\section{Substrate depletion under the buried oxide}

A fully depleted body lies on a buried oxide, and the oxide lies on a semiconductor substrate. When the substrate is depleted, it takes part of the voltage applied across the oxide and lowers the capacitance seen from the body. The problems below derive both effects in closed form and end with numbers for one stack.

\subsection*{Premises and conventions}

The problem is one-dimensional. The coordinate $x$ points down into the substrate, with $x=0$ at the interface between buried oxide and substrate. The substrate is $p$-type with uniform, fully ionised acceptor density $N$ and permittivity $\varepsilon_s$. It is depleted of carriers for $0<x<W$ and neutral for $x>W$, where the potential $\phi$ is set to zero. The oxide has thickness $t$, permittivity $\varepsilon_{ox}$ and capacitance per area $C_{box}=\varepsilon_{ox}/t$. The elementary charge is $q>0$.

The upper face of the oxide is an equipotential plane. Its potential relative to the neutral substrate, minus the value of this difference at flat band, is $V\ge 0$. Fixed oxide charge and contact potential differences are independent of bias and are contained in the flat-band value. The downward electric displacement $D$ in the oxide is likewise counted from its flat-band value. All changes of bias are slow enough for the edge $W$ to follow.

\subsection*{Problem 1: the depleted layer}

Find the band bending $\psi=\phi(0)$ and the displacement $D$ as functions of $W$, and eliminate $W$.

\paragraph{Solution.}
The charge density in the layer is $-qN$, so Poisson's equation reads
\begin{equation}
\frac{d^2\phi}{dx^2}=\frac{qN}{\varepsilon_s},\qquad 0<x<W .
\end{equation}
Potential and field vanish at $x=W$. Two integrations give
\begin{equation}
-\frac{d\phi}{dx}=\frac{qN}{\varepsilon_s}(W-x),\qquad
\phi(x)=\frac{qN}{2\varepsilon_s}(W-x)^2 .
\end{equation}
At $x=0$ the band bending is $\psi=qNW^2/(2\varepsilon_s)$. The displacement there is $\varepsilon_s$ times the field, $D=qNW$. Inserting $W=\sqrt{2\varepsilon_s\psi/(qN)}$ yields
\begin{equation}
D=\sqrt{2q\varepsilon_s N\,\psi}.
\label{eq:D}
\end{equation}

\subsection*{Problem 2: the voltage balance}

Express $V$ through $\psi$, and show that each $V\ge0$ belongs to one value of $\psi$.

\paragraph{Solution.}
Counted from flat band, the displacement is continuous across the interface and uniform in the oxide. The oxide therefore takes the voltage $D/C_{box}$, and the substrate takes $\psi$. With equation (\ref{eq:D}),
\begin{equation}
V=\psi+g\sqrt{\psi},\qquad
g=\frac{\sqrt{2q\varepsilon_s N}}{C_{box}} .
\label{eq:balance}
\end{equation}
The parameter $g$ has the dimension of the square root of a voltage, so $g^2$ is a voltage. The right-hand side of the balance rises strictly from zero without bound as $\psi$ grows from zero. Each $V\ge0$ thus fixes one $\psi\ge0$.

\subsection*{Problem 3: the closed solution}

Solve the balance for $\psi$. At which voltage do oxide and substrate take equal shares?

\paragraph{Solution.}
Equation (\ref{eq:balance}) is quadratic in $\sqrt\psi$. Its roots are $-g/2\pm\sqrt{V+g^2/4}$. The lower sign makes $\sqrt\psi$ negative and is excluded, so
\begin{equation}
\sqrt{\psi}=\sqrt{V+\frac{g^2}{4}}-\frac{g}{2}.
\label{eq:root}
\end{equation}
Squaring gives
\begin{equation}
\psi=V+\frac{g^2}{2}-g\sqrt{V+\frac{g^2}{4}} .
\label{eq:psi}
\end{equation}
It is useful to define the dimensionless number
\begin{equation}
s=\frac{2}{g}\sqrt{V+\frac{g^2}{4}} ,
\label{eq:s}
\end{equation}
with which $\sqrt\psi=g(s-1)/2$.

Equal shares mean $\psi=g\sqrt\psi$ with $\psi>0$, hence $\psi=g^2$ and $V=2g^2$. For $0<V<2g^2$ the band bending is below $g^2$, so $\psi<g\sqrt\psi$ and the oxide takes the larger share. Above $2g^2$ the substrate does.

\subsection*{Problem 4: the effective capacitance}

Find the differential capacitance per area $C=dD/dV$ of oxide and depleted substrate together. Compare it with the ratio $D/V$.

\paragraph{Solution.}
The oxide drop is $g\sqrt\psi$, so
\begin{equation}
D=C_{box}\,g\sqrt{\psi}=\frac{C_{box}\,g^2}{2}\,(s-1).
\label{eq:Ds}
\end{equation}
Differentiating $V=g^2(s^2-1)/4$ gives $ds/dV=2/(g^2s)$. Therefore
\begin{equation}
C=\frac{dD}{dV}=\frac{C_{box}}{s} .
\label{eq:C}
\end{equation}
For the ratio, divide equation (\ref{eq:Ds}) by the same expression for $V$:
\begin{equation}
\frac{D}{V}=\frac{2\,C_{box}}{1+s} .
\label{eq:secant}
\end{equation}
For $V>0$ one has $s>1$, hence $2s>1+s$, and the ratio $D/V$ exceeds $C$. The two quantities answer different questions. The ratio gives the total displacement built up from flat band. The derivative gives the response to a small change of bias: if the substrate bias rises by $\delta V_B$ while the upper face of the oxide is held at its potential, $V$ falls by $\delta V_B$ and $D$ changes by $-C\,\delta V_B$ to first order.

\subsection*{Problem 5: depletion width and series connection}

Express $W$ through $s$. Show that $C$ equals the series connection of the oxide and a dielectric layer of thickness $W$, and find the oxide thickness that would give the same capacitance without depletion.

\paragraph{Solution.}
From $D=qNW$, equation (\ref{eq:Ds}) and $g^2=2q\varepsilon_sN/C_{box}^2$,
\begin{equation}
W=\frac{C_{box}\,g^2}{2qN}(s-1)=\frac{\varepsilon_s}{C_{box}}(s-1).
\label{eq:W}
\end{equation}
The series connection then has
\begin{equation}
\frac{1}{C_{box}}+\frac{W}{\varepsilon_s}
=\frac{1}{C_{box}}+\frac{s-1}{C_{box}}=\frac{s}{C_{box}}=\frac1C .
\end{equation}
This agrees with equation (\ref{eq:C}): a small change of bias adds or removes charge at the edge $x=W$, and the charge between the interface and the edge stays fixed. An oxide with the capacitance $C$ has the thickness
\begin{equation}
t_{eq}=\frac{\varepsilon_{ox}}{C}=s\,t .
\label{eq:teq}
\end{equation}

\subsection*{Problem 6: small and large voltages}

Find the leading behaviour of $\psi$ and $C$ for $V\ll g^2$ and for $V\gg g^2$.

\paragraph{Solution.}
Multiplying $\sqrt\psi=g(s-1)/2$ by $(s+1)/(s+1)$ gives a form without a difference of nearly equal terms:
\begin{equation}
\psi=\frac{4}{(1+s)^2}\,\frac{V^2}{g^2}.
\end{equation}
As $V/g^2\to0$, $s$ tends to 1, and
\begin{equation}
\psi\simeq\frac{V^2}{g^2},\qquad
C\simeq C_{box}\left(1-\frac{2V}{g^2}\right).
\end{equation}
The band bending starts quadratically, while the capacitance falls linearly from its flat-band value.

For $V/g^2\to\infty$, the square root in equation (\ref{eq:psi}) tends to $\sqrt V$, with a difference that vanishes. Hence
\begin{equation}
\psi\simeq V-g\sqrt V+\frac{g^2}{2},\qquad
C\simeq\frac{C_{box}\,g}{2\sqrt V}=\sqrt{\frac{q\varepsilon_sN}{2V}} .
\end{equation}
The oxide thickness has dropped out of the leading term of $C$, which is the capacitance of a depleted layer that carries the whole voltage $V$.

\subsection*{Problem 7: a bound from mobile electrons}

The depleted layer was taken to be free of electrons. Let the substrate be in thermal equilibrium at temperature $T$, with Boltzmann statistics, intrinsic density $n_i<N$ and bulk hole density $N$. Up to which voltage does the electron density predicted from $\phi(x)$ stay below $N$ throughout the layer?

\paragraph{Solution.}
The bulk electron density is $n_i^2/N$, so
\begin{equation}
n(x)=\frac{n_i^2}{N}\exp\!\left(\frac{q\phi(x)}{k_BT}\right).
\end{equation}
The potential is largest at $x=0$, and so is $n$. The condition $n(0)=N$ gives
\begin{equation}
\psi_{on}=\frac{2k_BT}{q}\ln\frac{N}{n_i}.
\end{equation}
Since $V$ rises with $\psi$, equation (\ref{eq:balance}) turns this into a bound on the voltage:
\begin{equation}
V<V_{on}=\psi_{on}+g\sqrt{\psi_{on}} .
\label{eq:Von}
\end{equation}
At a band bending $\psi$ below the bound, the interface density relative to the doping is
\begin{equation}
\frac{n(0)}{N}=\exp\!\left(\frac{q(\psi-\psi_{on})}{k_BT}\right).
\label{eq:ratio}
\end{equation}

\subsection*{Problem 8: a stack at fixed bias}

A model stack has a substrate doping of 10¹⁵ cm$^{-3}$ under a buried oxide of 145 nm, and $V$ is 1 V. The relative permittivities are assumed to be 12 for the semiconductor and 4 for the oxide. The temperature is assumed to be 300 K and the intrinsic density 10¹⁰ cm$^{-3}$. Find the division of the voltage, the depletion width and the effective capacitance, and check the bound of Problem 7.

\paragraph{Solution.}
The oxide capacitance is 24.4 nF/cm$^2$. With it, equation (\ref{eq:balance}) gives $g^2$ as 0.571 V, and equation (\ref{eq:s}) gives $s$ as 2.83. The remaining quantities follow by insertion:

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Relation & Value \\
\hline
Substrate band bending $\psi$ & (\ref{eq:psi}) & 0.478 V \\
Oxide drop $V-\psi$ & (\ref{eq:balance}) & 0.522 V \\
Depletion width $W$ & (\ref{eq:W}) & 796 nm \\
Differential capacitance $C$ & (\ref{eq:C}) & 8.63 nF/cm$^2$ \\
Ratio $C/C_{box}$ & (\ref{eq:C}) & 0.353 \\
Ratio $D/(VC_{box})$ & (\ref{eq:secant}) & 0.522 \\
Equivalent thickness $t_{eq}$ & (\ref{eq:teq}) & 410 nm \\
\hline
\end{tabular}
\end{center}

The voltage for equal shares, $2g^2$, is 1.14 V. The applied voltage lies below it, so the oxide takes the larger share. The differential capacitance is nevertheless less than half of $C_{box}$: for small changes of substrate bias, the stack acts like an undepleted one with an oxide of thickness $t_{eq}$.

At which voltages does each of the two ratios, $C/C_{box}$ and the oxide's share of the voltage $D/(VC_{box})$, fall below one half? The figure shows both against $V$ for the model stack, with the doping held at 10¹⁵ cm$^{-3}$, the oxide thickness at 145 nm and the relative permittivities at 12 and 4. The differential capacitance passes one half already at 0.428 V, the oxide's share only at 1.14 V, and between these voltages the oxide takes the larger share although $C$ is less than half of $C_{box}$.

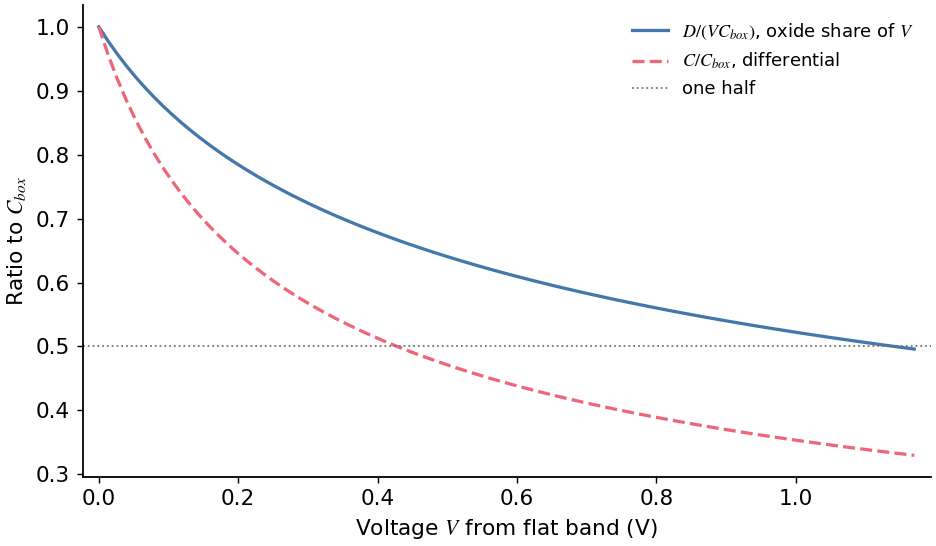

The bound is $\psi_{on}$ = 0.595 V, or $V_{on}$ = 1.18 V by equation (\ref{eq:Von}). The applied voltage satisfies it, and equation (\ref{eq:ratio}) gives $n(0)/N$ = 0.0106. These values belong to the model stack with its assumed permittivities, temperature and intrinsic density.